# A switching rate twice too large

**My first attempt below is wrong:** it counts every arrival at the separatrix as a switch.

## Premises

I take a macrospin of moment $\mu$, direction $\mathbf m$ and energy

$$E=\tfrac12\mu\left[B_k(1-m_x^2)+B_dm_z^2\right],$$

with positive fields $B_k,B_d$ in tesla. The wells lie at $\pm x$, the saddles at $\pm y$, and the barrier is $\Delta=\mu B_k/2k_BT$.

With damping $\alpha$, gyromagnetic ratio $\gamma>0$ and $\mathbf B=(B_km_x,0,-B_dm_z)$, the Gilbert equation $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}$ gives $\dot E=-(\alpha\mu/\gamma)|\dot{\mathbf m}|^2$. The undamped well frequency is $\omega_0=\gamma\sqrt{B_k(B_k+B_d)}$. I work to leading order in $\alpha\ll1$, $\Delta\gg1$ and $\Delta B_d/B_k\gg1$.

Each well is bounded by two half great circles, $B_dm_z^2=B_km_x^2$. With $m_y=\cos\theta$, the speed on them is $\gamma\sqrt{B_kB_d}\sin\theta$. The loss around both arcs, in units of $k_BT$, is

$$\delta=\frac{2\alpha\mu\sqrt{B_kB_d}}{k_BT}\int_0^\pi\sin\theta\,d\theta=8\alpha\Delta\sqrt{B_d/B_k}.$$

For $\delta\ll1$ the energy $\varepsilon=E/k_BT$ diffuses. I write a well's population per unit $\varepsilon$ as $Pe^{-\varepsilon}f(\varepsilon)/Z$, with orbit period $P(\varepsilon)$ and $Z=\int_0^\Delta Pe^{-\varepsilon}d\varepsilon\simeq2\pi/\omega_0$. Deep in each well, $f$ equals its occupation $n_\pm$; on the separatrix, $f=f_s$.

The upward current that vanishes in equilibrium and reproduces the loss $\ell(\varepsilon)$ per orbit is $J=-\ell e^{-\varepsilon}f'/Z$. I integrate $f'$ at constant $J$. The integral is dominated by $\varepsilon\approx\Delta$, where $\ell=\delta$, so

$$J_\pm=\Gamma_0(n_\pm-f_s),\qquad \Gamma_0=\frac{\omega_0}{2\pi}\,\delta\,e^{-\Delta}.\tag{1}$$

## The wrong attempt

I start with $n_+=1$, $n_-=0$. Whatever reaches the separatrix has switched, I argue, so I set $f_s=0$. The switching rate is then

$$\Gamma_{\rm wrong}=J_+=\Gamma_0.\qquad\textbf{(wrong)}$$

## The symptom

For the empty well, (1) now gives $J_-=0$. Probability leaves one well without entering the other.

The relaxation disagrees too. A switching rate $\Gamma$ in each direction makes $n_+-n_-$ decay at $2\Gamma$, so my answer predicts $2\Gamma_0$. Subtracting the two equations $\dot n_\pm=-J_\pm$ gives $\Gamma_0$, whatever $f_s$ is.

## The faulty line

It is "I set $f_s=0$". That absorbing boundary removes the trajectories that fall back into the original well.

## The mended derivation

Orbits above the separatrix circle the hard axis and border both wells, so both share $f_s$. Their population is exponentially small in $\Delta$, so conservation of probability requires $J_++J_-=0$. Hence $f_s=(n_++n_-)/2$ and

$$\dot n_+=-\tfrac12\Gamma_0(n_+-n_-).$$

Half of the arrivals fall back. For $\delta\ll1$, the switching rate is

$$\boxed{\Gamma=\frac12\,\frac{\omega_0}{2\pi}\,8\alpha\Delta\sqrt{\frac{B_d}{B_k}}\;e^{-\Delta}}$$

and $2\Gamma=\Gamma_0$, as required. I define the damping crossover by $\delta=1$, which gives $\alpha_c=\sqrt{B_k/B_d}/(8\Delta)$.

Replacing $f_s=0$ by $f_s=(n_++n_-)/2$ restores the lost probability, as the occupations that follow from (1) show when plotted against $\Gamma_0t$ from the start $n_+=1$, $n_-=0$. With the absorbing boundary, $n_+$ initially falls twice as steeply and decays to zero while the other well stays empty. In the mended solution one well gains what the other loses, and both occupations approach $1/2$.

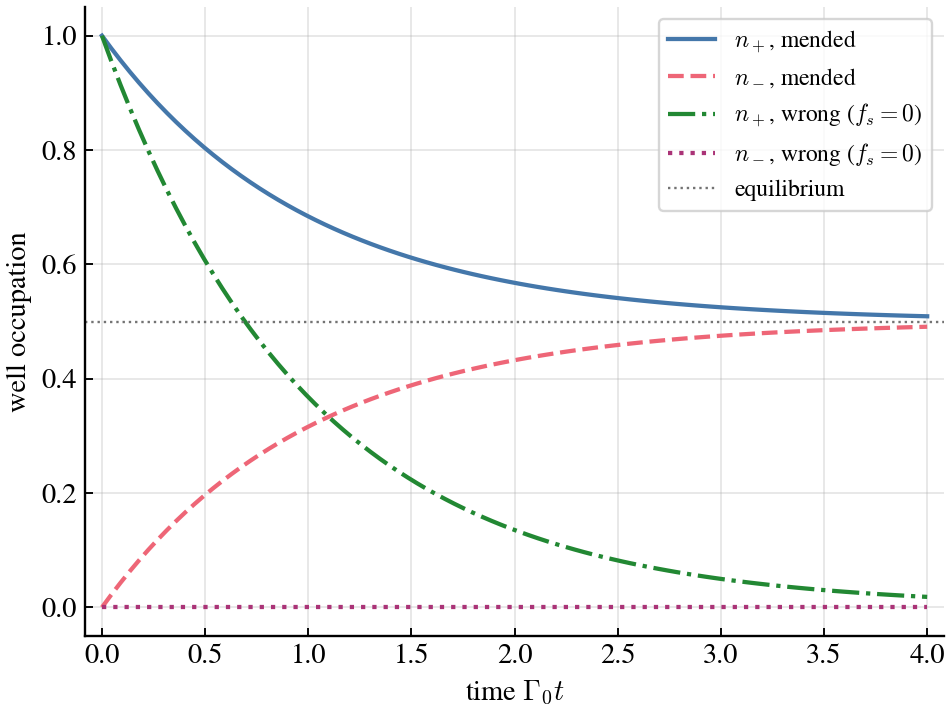

## Size of the error

To stand for a Co₂MnSi ellipse I take a model with assumed parameters: damping 0.001, $B_k$ = 0.05 T, $B_d$ = 1 T, $\Delta$ = 60 and $\gamma=2\mu_B/\hbar$. The results are the model's: $\omega_0/2\pi$ = 6.41 GHz and $\alpha_c$ = 4.66 × 10⁻⁴. The second row uses a smaller assumed damping.

| $\alpha$ | $\delta$ | $\Gamma_{\rm wrong}$ (s⁻¹) | $\Gamma$ (s⁻¹) |
|---|---|---|---|
| 0.001 | 2.15 | 1.21 × 10⁻¹⁶ | 6.03 × 10⁻¹⁷ |
| 0.00005 | 0.107 | 6.03 × 10⁻¹⁸ | 3.01 × 10⁻¹⁸ |

The slip doubles the rate and halves the retention time $1/\Gamma$, as would lowering the barrier in the exponent by $\ln2$.

At damping 0.001, however, $\delta$ exceeds 1: the model ellipse does not reach the energy-diffusion limit, and both rates in the first row are extrapolations. Bringing the loss down to about a tenth of $k_BT$ takes the damping of the second row.